# Layer equivalence of vertical-gate and vertical-channel arrays from plan-view data

## Problem

Two three-dimensional charge-trap arrays have the same channel width $w$ and the same storage-stack thickness $t$. Here $t$ is the total thickness of tunnel dielectric, trapping layer and blocking dielectric. The layers of both arrays are parallel to the $xy$ plane. Use the following geometric model.

**Vertical-channel array.** Circular holes pass through $N_{vc}$ gate layers. Their centres form a hexagonal lattice with nearest-neighbour distance $p$. Each hole is lined with the storage stack and filled with a cylindrical channel of diameter $w$, so that the hole diameter is $D=w+2t$. The gate between two neighbouring holes has the width $g$ at its narrowest point. One hole in one layer is one cell.

**Vertical-gate array.** Each of $N_{vg}$ layers contains parallel channel strips of width $w$, which run along $y$ and repeat along $x$ with pitch $p_x$. Both sidewalls of each strip carry the storage stack. Vertical gates of width $g_x$ fill the trenches between the coated strips and repeat along $y$ with the word-line pitch $p_y$. The gates on the two sides of a strip belong to the same word line, so one crossing of a strip with a word line is one cell.

**Common premises.** All walls are vertical. Slits, contact regions and peripheral circuits are not counted in the area. Every counted layer holds memory cells, and a cell stores the same number of bits in both arrays. The width $g$ is the smallest gate width that the process allows, so $g_x\ge g$.

The data below were made for this exercise and are rounded as measured values would be. They describe a horizontal section through a gate layer of the vertical-channel array and one through a channel layer of the vertical-gate array. Their errors are independent and have zero mean.

| Array | Quantity | Value | Standard deviation |
|---|---|---|---|
| vertical channel | holes per area, $n$ | 200 µm⁻² | 2 µm⁻² |
| vertical channel | area fraction of the holes (channel and stack), $A_h$ | 0.494 | 0.005 |
| vertical channel | area fraction of the channels, $A_c$ | 0.062 | 0.002 |
| vertical gate | area fraction of the channel strips, $f$ | 0.265 | 0.004 |
| vertical gate | word lines per length, $m$ | 25.1 µm⁻¹ | 0.2 µm⁻¹ |

1. Derive the layer ratio $\rho=N_{vg}/N_{vc}$ at which the arrays store equal numbers of bits per area, and its lower bound.
2. Infer $w$, $t$, $g$, $p_x$ and $p_y$ from the data.
3. Derive the errors of these parameters and the correlations among $w$, $t$ and $g$.
4. Find $\rho$ with its error, and test the data against the bound on $p_x$.
5. Fit the data subject to that bound.
6. How many vertical-gate layers match $N_{vc}$ = 128?
7. At what stack thickness would the two arrays need equal numbers of layers?

## Solution

### 1. The equivalence and its bound

The hexagonal lattice has the primitive vectors $p\,(1,0)$ and $p\,(1/2,\sqrt3/2)$. The area per hole is their determinant, $\sqrt3\,p^2/2$. In the vertical-gate array each cell occupies a rectangle of area $p_xp_y$ in its layer. The numbers of cells per unit of chip area are therefore

$$\nu_{vc}=\frac{2N_{vc}}{\sqrt3\,p^2},\qquad \nu_{vg}=\frac{N_{vg}}{p_xp_y}.$$

With equal numbers of bits per cell, equal bit densities require $\nu_{vg}=\nu_{vc}$, which gives

$$\boxed{\rho=\frac{N_{vg}}{N_{vc}}=\frac{2p_xp_y}{\sqrt3\,p^2}}\tag{1}$$

One period along $x$ in the vertical-gate array contains a channel strip, a storage stack, a gate and a second storage stack. The gate serves the strips on both of its sides and is counted once. Hence

$$p_x=w+g_x+2t\ \ge\ w+g+2t.\tag{2}$$

In the vertical-channel array, the line between the centres of two neighbouring holes crosses half a channel, a stack, the gate, a second stack and another half channel. Thus

$$p=w+g+2t.\tag{3}$$

Because the arrays share $w$ and $t$, the bound (2) is the statement $p_x\ge p$. Inserting it in (1) gives

$$\rho\ \ge\ \rho_{\min}=\frac{2p_y}{\sqrt3\,p}=\frac{2p_y}{\sqrt3\,(w+g+2t)},\tag{4}$$

with equality when $g_x=g$.

### 2. Inversion of the data

A count of holes fixes $p$, but it cannot separate $w$, $t$ and $g$: by (3), any change with $\delta w+\delta g+2\,\delta t=0$ leaves $p$ as it was. The area fractions supply the missing information. Each is the area of a feature divided by the area of the unit cell, so the model predicts

$$n=\frac{2}{\sqrt3\,p^2},\qquad A_h=\frac{\pi D^2}{2\sqrt3\,p^2},\qquad A_c=\frac{\pi w^2}{2\sqrt3\,p^2},\qquad f=\frac{w}{p_x},\qquad m=\frac1{p_y}.\tag{5}$$

Introduce the reduced diameters $u=w/p$ and $v=D/p$. Since lengths are positive, each of the first three relations has one solution:

$$p=\left(\frac{2}{\sqrt3\,n}\right)^{1/2},\qquad u=\left(\frac{2\sqrt3\,A_c}{\pi}\right)^{1/2},\qquad v=\left(\frac{2\sqrt3\,A_h}{\pi}\right)^{1/2}.\tag{6}$$

With $t=(D-w)/2$ and $g=p-D$, the five parameters follow:

$$w=pu,\qquad t=\frac p2\,(v-u),\qquad g=p\,(1-v),\qquad p_x=\frac{pu}{f},\qquad p_y=\frac1m.\tag{7}$$

A positive $t$ requires $A_c<A_h$. A positive $g$ requires $v<1$, that is, $A_h$ below $\pi/(2\sqrt3)$ = 0.907, the area fraction of touching circles. The data meet both conditions.

Equation (6) gives $p$ = 75.98 nm, $u$ = 0.2615 and $v$ = 0.7380. Equation (7) then gives $w$ = 19.87 nm, $t$ = 18.11 nm, $g$ = 19.90 nm, $p_x$ = 75.0 nm and $p_y$ = 39.84 nm. The inequality (2) has not been used in this inversion; it is tested in part 4.

### 3. Propagation of the errors

We work to first order in the errors. A quantity $Y$ computed from data $x_i$ changes by $\delta Y=\sum_i(\partial Y/\partial x_i)\,\delta x_i$. For independent errors the mean of $\delta x_i\,\delta x_j$ is $\sigma_i^2$ when $i=j$ and zero otherwise. Two computed quantities therefore have the covariance

$$C_{YZ}=\sum_i\frac{\partial Y}{\partial x_i}\frac{\partial Z}{\partial x_i}\,\sigma_i^2,\qquad \sigma_Y^2=C_{YY}.\tag{8}$$

Below, $\pm$ denotes one standard deviation, and $\varepsilon_Y=\sigma_Y/Y$ is a relative error. We write $\varepsilon_h$ and $\varepsilon_c$ for the relative errors of $A_h$ and $A_c$. For a product of powers, $Y\propto\prod_i x_i^{k_i}$, equation (8) becomes

$$\varepsilon_Y^2=\sum_i k_i^2\,\varepsilon_i^2.\tag{9}$$

The data have $\varepsilon_n$ = 1.00 %, $\varepsilon_h$ = 1.01 %, $\varepsilon_c$ = 3.23 %, $\varepsilon_f$ = 1.51 % and $\varepsilon_m$ = 0.80 %. The square roots in (6) halve the relative errors:

$$\varepsilon_p=\tfrac12\varepsilon_n,\qquad \sigma_u=\tfrac12u\,\varepsilon_c,\qquad \sigma_v=\tfrac12v\,\varepsilon_h.$$

This gives $\sigma_p$ = 0.38 nm, $\sigma_u$ = 0.0042 and $\sigma_v$ = 0.0037. Each of $p$, $u$ and $v$ comes from a different datum, so their errors are independent and they can serve as the $x_i$ in (8). Differentiating (7) gives

$$\delta w=w\,\frac{\delta p}{p}+p\,\delta u,\qquad \delta t=t\,\frac{\delta p}{p}+\frac p2\,(\delta v-\delta u),\qquad \delta g=g\,\frac{\delta p}{p}-p\,\delta v.$$

The variances are

$$\sigma_w^2=w^2\varepsilon_p^2+p^2\sigma_u^2,\qquad \sigma_t^2=t^2\varepsilon_p^2+\frac{p^2}{4}\left(\sigma_u^2+\sigma_v^2\right),\qquad \sigma_g^2=g^2\varepsilon_p^2+p^2\sigma_v^2,\tag{10}$$

and the covariances are

$$C_{wt}=wt\,\varepsilon_p^2-\frac{p^2}{2}\sigma_u^2,\qquad C_{tg}=tg\,\varepsilon_p^2-\frac{p^2}{2}\sigma_v^2,\qquad C_{wg}=wg\,\varepsilon_p^2.\tag{11}$$

For the pitches of the vertical-gate array, $p_x\propto n^{-1/2}A_c^{1/2}f^{-1}$ and $p_y=m^{-1}$. Equation (9) gives

$$\varepsilon_{p_x}^2=\tfrac14\varepsilon_n^2+\tfrac14\varepsilon_c^2+\varepsilon_f^2,\qquad \varepsilon_{p_y}=\varepsilon_m.$$

| Parameter | Estimate (nm) | Standard deviation (nm) |
|---|---|---|
| channel width $w$ | 19.87 | 0.34 |
| stack thickness $t$ | 18.11 | 0.23 |
| gate width $g$ | 19.90 | 0.30 |
| strip pitch $p_x$ | 75.0 | 1.7 |
| word-line pitch $p_y$ | 39.84 | 0.32 |

The correlation coefficients $r_{YZ}=C_{YZ}/(\sigma_Y\sigma_Z)$ are $r_{wt}$ = -0.54, $r_{tg}$ = -0.45 and $r_{wg}$ = 0.10. Their signs can be read from (11). An error in $n$ rescales $w$, $t$ and $g$ together and contributes a positive term to each covariance. An error in $A_c$ moves the boundary between channel and stack, adding to one what it takes from the other. An error in $A_h$ does the same to the boundary between stack and gate. For these data the boundary terms outweigh the scale terms in $C_{wt}$ and $C_{tg}$.

The covariances are needed for the error of the minimum pitch $w+g+2t$. Its variance is

$$\sigma_w^2+\sigma_g^2+4\sigma_t^2+4C_{wt}+4C_{tg}+2C_{wg}=(w+g+2t)^2\,\varepsilon_p^2=\sigma_p^2,$$

because the terms in $\sigma_u^2$ and in $\sigma_v^2$ cancel, as (3) requires. Dropping the covariances would give a standard deviation of 0.65 nm in place of the correct 0.38 nm.

### 4. The layer ratio and the test of the bound

The estimates of $p_x$ and $p$ both contain $n$, so their errors are correlated. We therefore express (1) through the data before applying (9). By (5), $\rho=n\,p_xp_y$ and $w=2\sqrt{A_c/(\pi n)}$. With $p_x=w/f$ and $p_y=1/m$,

$$\rho=\frac{2}{fm}\sqrt{\frac{nA_c}{\pi}},\qquad \varepsilon_\rho^2=\tfrac14\varepsilon_n^2+\tfrac14\varepsilon_c^2+\varepsilon_f^2+\varepsilon_m^2.\tag{12}$$

The hole fraction $A_h$ is absent, since moving the boundary between stack and gate changes no pitch. The result is

$\rho$ = 0.597 ± 0.014.

The four terms of (12) make up the variance as follows.

| Datum | Exponent in $\rho$ | Share of the variance (%) |
|---|---|---|
| $n$ | $1/2$ | 4.3 |
| $A_c$ | $1/2$ | 45.1 |
| $f$ | $-1$ | 39.5 |
| $m$ | $-1$ | 11.0 |

More than four fifths of the variance comes from $A_c$ and $f$, the two data that determine $p_x/p$.

The estimate of $p_x$ in part 2 is smaller than that of $p$, whereas the model requires $p_x\ge p$. To judge the discrepancy, note from (7) that $p_x/p=u/f$, in which the common scale has cancelled. The bound is therefore equivalent to $d\ge0$, where

$$d=u-f,\qquad \sigma_d^2=\sigma_u^2+\sigma_f^2.$$

The data give $d$ = -0.0035 ± 0.0058. The estimate lies 0.61 standard deviations below zero. The data are thus compatible, within one standard deviation, with a vertical-gate array drawn at its minimum pitch.

### 5. The fit subject to the bound

Let $U$ and $\Phi$ be trial values of $w/p$ and $w/p_x$. The bound reads $\Phi\le U$. The data $n$, $A_h$ and $m$ can still be reproduced without residual by the choice of $p$, $v$ and $p_y$. To first order in the errors, the weighted sum of squared residuals is then

$$\chi^2=\frac{(U-u)^2}{\sigma_u^2}+\frac{(\Phi-f)^2}{\sigma_f^2},$$

where $u$ is the value found in part 2.

This function has a single stationary point, $(U,\Phi)=(u,f)$, which lies outside the allowed region because $u<f$. Its minimum over the allowed region therefore lies on the boundary $\Phi=U$, which is $p_x=p$. Setting $\Phi=U$ and $d\chi^2/dU=0$ gives the weighted mean

$$\bar u=\frac{u/\sigma_u^2+f/\sigma_f^2}{1/\sigma_u^2+1/\sigma_f^2},\qquad \chi^2_{\min}=\frac{(u-f)^2}{\sigma_u^2+\sigma_f^2}.\tag{13}$$

From here on we adopt $p_x=p$ as an additional premise, and the errors quoted are conditional on it. Under this premise $u$ and $f$ are independent measurements of the same number. Applying (8) to (13), with the weights held fixed, gives

$$\frac1{\sigma_{\bar u}^2}=\frac1{\sigma_u^2}+\frac1{\sigma_f^2}.$$

The values are $\bar u$ = 0.2633 ± 0.0029 and $\chi^2_{\min}$ = 0.37. Five data now determine four parameters, which leaves one degree of freedom.

The mean $\bar u$ is built from $A_c$ and $f$, so its error is independent of those of $p$ and $v$. Equations (7) and (10) therefore hold for $w$, $t$ and $g$ with $\bar u$ and $\sigma_{\bar u}$ in place of $u$ and $\sigma_u$. They give

- channel width $w$ = 20.01 ± 0.24 nm,
- stack thickness $t$ = 18.04 ± 0.20 nm,
- gate width $g$ = 19.90 ± 0.30 nm,
- common pitch $p_x=p$ = 75.98 ± 0.38 nm.

The errors of $w$ and $t$ are smaller than in part 3. The gate width and its error are unchanged, because $g=p(1-v)$ does not contain $u$.

### 6. The matching number of layers

With $p_x=p$, equality holds in (4). Substituting $p$ from (6) and $p_y=1/m$ gives

$$\rho=\rho_{\min}=\frac1m\left(\frac{2n}{\sqrt3}\right)^{1/2},\qquad \varepsilon_\rho^2=\tfrac14\varepsilon_n^2+\varepsilon_m^2.\tag{14}$$

The result is

$\rho$ = **0.6054 ± 0.0057**.

The error is less than half of that in part 4, because the premise has removed $A_c$ and $f$ from the ratio. The word-line count now supplies 72 % of the variance, so a given fractional reduction of $\sigma_m$ gains more than the same reduction of $\sigma_n$.

One vertical-gate layer holds $1/(p\,p_y)$ = 330 cells per µm², against 200 per µm² in one vertical-channel layer. Matching $N_{vc}$ = 128 layers requires

$N_{vg}=\rho N_{vc}$ = **77.5 ± 0.7**.

The smallest whole number of layers that reaches the central estimate is **78**. The smallest that reaches the estimate plus two standard deviations is 79.

An interval can also be found without linearising. Expression (14) increases with $n$ and decreases with $m$. If each of these data is within one standard deviation of its true value, the extremes occur at opposite corners of the error rectangle, and the true matching number lies between

$$N_{vg}\,\frac{\sqrt{1-\varepsilon_n}}{1+\varepsilon_m}\qquad\text{and}\qquad N_{vg}\,\frac{\sqrt{1+\varepsilon_n}}{1-\varepsilon_m}.$$

These limits are 76.5 and 78.5, so 79 layers suffice throughout the interval.

The effect of the premise $p_x=p$ follows from (1). If the gates of the vertical-gate array are wider than the minimum by $s=g_x-g$, then $p_x=p+s$ and

$$\rho=\rho_{\min}\left(1+\frac sp\right).$$

Each nanometre of excess width adds 1.02 layers to the matching number. If neither this premise nor the bound (2) is used, part 4 gives $N_{vg}$ = 76.5 ± 1.8.

### 7. The stack thickness for equal layer numbers

Let the stack thickness take a new value $t'$ in both arrays, with $w$, $g$ and $p_y$ held fixed and both arrays kept at their minimum pitch. The cell area of the vertical-channel array is proportional to $(w+g+2t')^2$. That of the vertical-gate array is proportional to the first power of the same sum, since the stack does not enter $p_y$. Equation (4) gives

$$\frac{d\ln\rho}{dt'}=-\frac{2}{w+g+2t'}.$$

At the inferred thickness, $\rho$ falls at a rate of 2.63 % per nanometre of added stack. A thicker stack thus lowers the number of vertical-gate layers needed per vertical-channel layer, and a thinner stack raises it.

The layer numbers are equal when $w+g+2t'=2p_y/\sqrt3$. The solution is

$$t^*=\frac{p_y}{\sqrt3}-\frac{w+g}{2}=\frac{p_y}{\sqrt3}-\frac p2\,(1+\bar u-v).\tag{15}$$

The second form contains the independent quantities $p_y$, $p$, $\bar u$ and $v$, so (8) applies directly:

$$\sigma_{t^*}^2=\frac{p_y^2}{3}\,\varepsilon_m^2+\frac{(w+g)^2}{4}\,\varepsilon_p^2+\frac{p^2}{4}\left(\sigma_{\bar u}^2+\sigma_v^2\right).$$

The result is $t^*$ = **3.05 ± 0.28 nm**. For $t'>t^*$ the vertical-gate array of this model matches the vertical-channel array with fewer layers, and for $t'<t^*$ it needs more. The inferred stack is more than five times as thick as $t^*$.

Equation (4), taken with equality and with $t'$ in place of $t$, gives the layer ratio plotted here for fixed $w$ = 20.01 nm, $g$ = 19.90 nm and $p_y$ = 39.84 nm. The ratio falls as the stack thickens, passing through 1 at $t^*$ = 3.05 nm and reaching 0.605 at the inferred thickness of 18.04 nm.

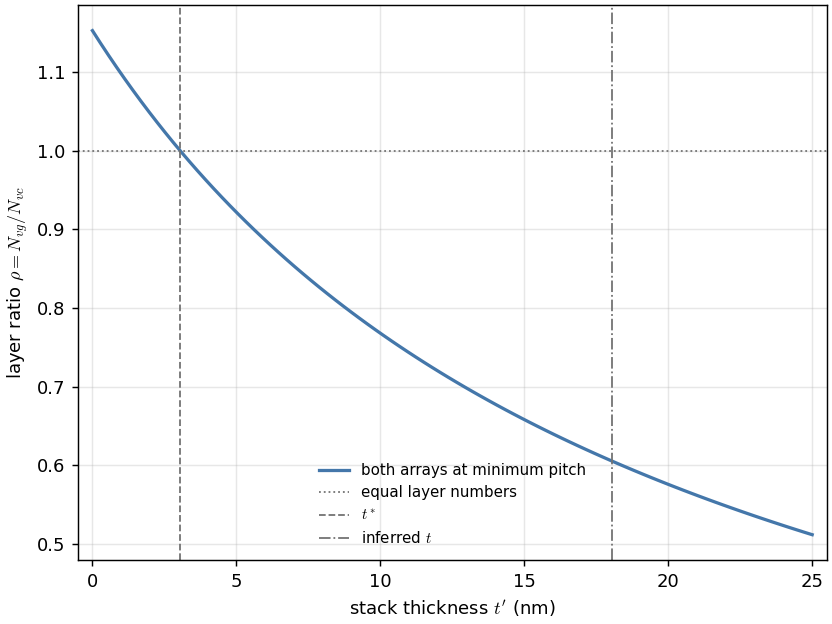

### Comparison with the generating model

The data were made from (5) with the assumed model parameters in the table below and with $g_x=g$. Each datum was displaced by less than its standard deviation and rounded.

| Parameter | Assumed (nm) | Inferred (nm) | Difference in standard deviations |
|---|---|---|---|
| $w$ | 20 | 20.01 ± 0.24 | 0.04 |
| $t$ | 18 | 18.04 ± 0.20 | 0.18 |
| $g$ | 20 | 19.90 ± 0.30 | -0.32 |
| $p_y$ | 40 | 39.84 ± 0.32 | -0.50 |

The assumed parameters give $p_x=p$ = 76 nm and, by (1), $\rho$ = 0.6077. The fit recovers all four parameters and the layer ratio within one standard deviation.